# Pinholes in the skin on Si₃N₄: do the pits etch straight down?

A silicon nitride film lies beneath a thin oxidised skin. Radicals reach the nitride through pinholes, and the skin draws back sideways from each of them. The mean nitride loss then lags behind that of a bare film. This guide derives the lag, picks out one assumption in the derivation, and replaces it. Cover the text below each **Predict** until you have an answer.

## 1. The model and its delay

These premises hold throughout:

- The pinholes form a Poisson pattern of density $n$ per unit area on a laterally unbounded film.
- All pinholes are present at $t=0$ with zero radius. Each becomes a circular opening of radius $vt$.
- The skin blocks etching wherever it remains, and its thickness is set to zero.
- Exposed nitride etches at the constant rate $r$, with $r<v$. Every exposed face receives the same radical supply.
- The film is thicker than the deepest pit.

The mean loss $M(t)$ is the removed nitride volume per unit film area. Depth is counted positive downwards from the original nitride surface.

Take a point on the surface and let $\rho$ be its distance to the nearest pinhole. For a Poisson pattern, a disc of radius $\rho$ contains no pinhole with probability $e^{-\pi n\rho^2}$. The probability density of $\rho$ is therefore

$$p(\rho)=2\pi n\rho\,e^{-\pi n\rho^2}.$$

The point is exposed at time $\rho/v$. Now let the nitride below it etch straight down at $r$. Its depth is

$$h_0(\rho)=r\left(t-\frac{\rho}{v}\right),\qquad \rho<vt,$$

and zero for larger $\rho$.

**Predict.** What does averaging $h_0$ over $p(\rho)$ give?

Integration by parts turns the average into an error function:

$$M_0=\int_0^{vt}h_0\,p\,d\rho=rt-\frac{r}{v}\int_0^{vt}e^{-\pi n\rho^2}d\rho
=r\left[t-\frac{\operatorname{erf}(\sqrt{\pi n}\,vt)}{2v\sqrt n}\right].$$

When $\sqrt n\,vt$ is large, the error function tends to 1 and $M_0$ approaches the line $r(t-\tau_0)$, with

$$\tau_0=\frac{1}{2v\sqrt n}.$$

This intercept on the time axis is the effective delay.

## 2. Where the assumption enters

The assumption sits in $h_0$. Each column of nitride was given a vertical rate $r$, whatever the slope of its surface. But columns nearer the pinhole start earlier, so $h_0$ describes a conical pit with sloping walls.

Replace the assumption by isotropic etching: every exposed face recedes along its own normal at speed $r$. All other premises stay.

**Predict.** Does a sloping wall move downwards faster or slower than $r$?

Faster. If the wall is inclined at an angle $\theta$ to the horizontal and moves along its normal at $r$, its vertical speed at a fixed lateral position is $r/\cos\theta$. The change therefore raises the mean loss. The next step finds the angle.

## 3. The pit around one pinhole

A surface point at distance $\rho'$ from the pinhole is exposed at $\rho'/v$. From then on, isotropic etching clears a hemisphere around it, of radius

$$R(\rho')=r\left(t-\frac{\rho'}{v}\right).$$

The pit is the union of these hemispheres. Among surface points with the same $\rho'$, the one on the ray from the pinhole through $\rho$ is closest to $\rho$, so it reaches deepest there. The squared depth at $\rho$ is thus the maximum over $\rho'\ge0$ of

$$g(\rho')=R(\rho')^2-(\rho-\rho')^2.$$

Write $\varepsilon=r/v$. The second derivative of $g$ is $2\varepsilon^2-2$, which is negative, so a stationary point is a maximum.

**Predict.** Does the deepest reach at $\rho$ come from the surface point directly above, or from one closer to the pinhole?

Setting $g'=0$ gives

$$\rho-\rho'=\varepsilon R(\rho').$$

The source lies closer to the pinhole: its earlier start outweighs the longer path. Substituting $\rho'=\rho-\varepsilon R$ into the definition of $R$ gives

$$R=r\left(t-\frac{\rho}{v}\right)+\varepsilon^2R
\quad\Rightarrow\quad
R=\frac{r(t-\rho/v)}{1-\varepsilon^2}.$$

The depth is $\sqrt{R^2-\varepsilon^2R^2}=R\sqrt{1-\varepsilon^2}$, or

$$h(\rho)=\frac{r(t-\rho/v)}{\sqrt{1-\varepsilon^2}},\qquad \varepsilon rt\le\rho<vt.$$

The lower limit comes from $\rho'\ge0$. For smaller $\rho$ the stationary point would lie at negative $\rho'$, so the maximum sits at the pinhole itself:

$$h(\rho)=\sqrt{r^2t^2-\rho^2},\qquad 0\le\rho<\varepsilon rt.$$

The pit has a round floor that joins a conical wall. The wall has slope $\tan\theta=\varepsilon/\sqrt{1-\varepsilon^2}$, hence $\sin\theta=\varepsilon$. Its vertical speed is $r/\sqrt{1-\varepsilon^2}$, in agreement with $r/\cos\theta$.

Since $r<v$, no hemisphere reaches beyond the opening's edge: from $\rho'$ the edge is a distance $v(t-\rho'/v)$ away, and this exceeds $R(\rho')$. The skin is not undercut.

## 4. The first correction to the mean loss

With many pinholes, the depth at a point is the largest of the depths due to each of them. Because $h$ decreases with $\rho$, the nearest pinhole supplies it. The mean loss is again a single integral:

$$M=\int_0^{vt}h(\rho)\,p(\rho)\,d\rho.$$

Now expand in small $\varepsilon$ while holding $q=\sqrt n\,vt$ fixed.

**Predict.** Which part of the pit matters at order $\varepsilon^2$: the round floor, the wall, or both?

Compare $h$ with the conical formula continued to $\rho=0$. The two differ on the round floor. There the mismatch is largest at $\rho=0$, where it equals

$$rt\left(\frac{1}{\sqrt{1-\varepsilon^2}}-1\right),$$

which is of order $\varepsilon^2rt$. The probability that a point lies above a round floor is

$$1-e^{-\pi n(\varepsilon rt)^2}=1-e^{-\pi\varepsilon^4q^2},$$

which is of order $\varepsilon^4$. The floor therefore changes $M$ at order $\varepsilon^6rt$. The wall supplies the first correction:

$$M=\frac{M_0}{\sqrt{1-\varepsilon^2}}+O(\varepsilon^6rt)
=M_0\left(1+\frac{r^2}{2v^2}\right)+O(\varepsilon^4rt).$$

The relative correction $r^2/(2v^2)$ contains neither the pinhole density nor the time.

## 5. What happens to the delay?

**Predict.** Does the correction move the intercept of the straight line, its slope, or both?

Keep the correction of order $\varepsilon^2$ and replace the error function in $M_0$ by 1. Then

$$M\simeq r\left(1+\frac{r^2}{2v^2}\right)(t-\tau_0).$$

At this order the slope rises and the intercept stays at $\tau_0$. The time lag behind a bare film, defined as $L=t-M/r$, does change:

$$L\simeq\tau_0-\frac{r^2}{2v^2}(t-\tau_0).$$

A delay read from one loss measurement by assuming the bare-film slope $r$ would thus be shorter than $\tau_0$, and it would shrink with time.

This line belongs to small $\varepsilon$ at fixed $q$. Taking $t\to\infty$ at fixed $\varepsilon$ is a different limit. The round floors then spread until the probability of lying outside them, $e^{-\pi n(\varepsilon rt)^2}$, vanishes. On the floors

$$h\simeq rt-\frac{\rho^2}{2rt},$$

and the Poisson pattern has mean $\rho^2$ equal to $1/(\pi n)$. Hence

$$rt-M\simeq\frac{1}{2\pi n\,rt},\qquad L\simeq\frac{1}{2\pi n\,r^2t}\to0.$$

The final asymptote passes through the origin. With isotropic etching, $\tau_0$ is the intercept of an intermediate line, and the strict late-time delay is zero.

The changeover has a time scale. Half of the area lies above round floors when $\pi n(\varepsilon rt)^2=\ln2$, which gives

$$t_{1/2}=\frac{v}{r^2}\sqrt{\frac{\ln2}{\pi n}}.$$

## 6. How large is it for the nitride film?

Treat the skinned Si₃N₄ film as a model system with these assumed parameters: pinhole density 10¹⁰ cm⁻², lateral opening speed 0.2 nm/s, nitride etch rate 0.06 nm/s and film thickness 60 nm. The etch lasts 800 s. The deepest pits reach $rt=$ 48 nm, within the film.

**Predict.** The speed ratio $r/v$ is 0.30. By what percentage does the mean loss rise at first order?

Half the square of the ratio gives 4.5 %. The table sets the first correction beside the full integral of Section 4, evaluated with both parts of the pit.

| Quantity | Straight down | With first correction | Full integral |
|---|---:|---:|---:|
| Mean loss (nm) | 33.00 | 34.49 | 34.57 |
| Lag $t-M/r$ (s) | 250.0 | 225.2 | 223.9 |

The first correction adds 1.49 nm of loss, and the full integral adds 1.57 nm. The first term thus supplies more than nine tenths of the change. In the lag, the first correction removes 24.8 s from a delay $\tau_0$ of 250 s.

The round floors lie below 6.3 % of the area at the end of this etch. They would reach half of it at $t_{1/2}=$ 2610 s, if the film were thick enough to contain the pits. The etch ends before that time, so the intermediate line is the relevant one for this model.

Etch time $t$ is varied in the plot of the lag, with $n=$ 10¹⁰ cm⁻², $v=$ 0.2 nm/s and $r=$ 0.06 nm/s held fixed and the film taken as thick enough to contain the pits. The straight-down lag levels off at $\tau_0$, while the lag from the full integral passes through a maximum and then shrinks. The first correction follows the full integral closely up to about $t_{1/2}$, but well beyond it gives too short a lag.

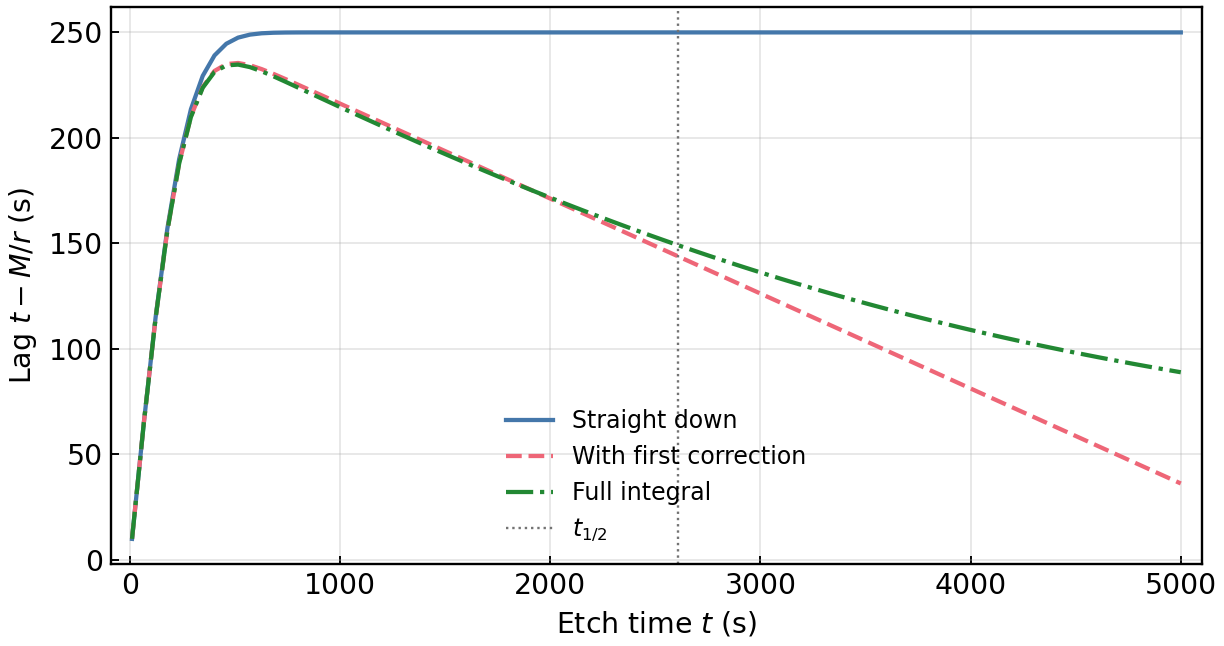

## 7. Check yourself

Halve the nitride etch rate and keep $n$, $v$ and $t$. By what factor does the extra loss from the first correction fall?

The extra loss is

$$M_0\frac{r^2}{2v^2}=\frac{r^3}{2v^2}\left[t-\frac{\operatorname{erf}(\sqrt{\pi n}\,vt)}{2v\sqrt n}\right].$$

The bracket does not contain $r$, so the extra loss falls by a factor of 8, to 0.186 nm. One factor of 2 comes from the smaller mean loss, and a factor of 4 from the gentler slope of the pit walls.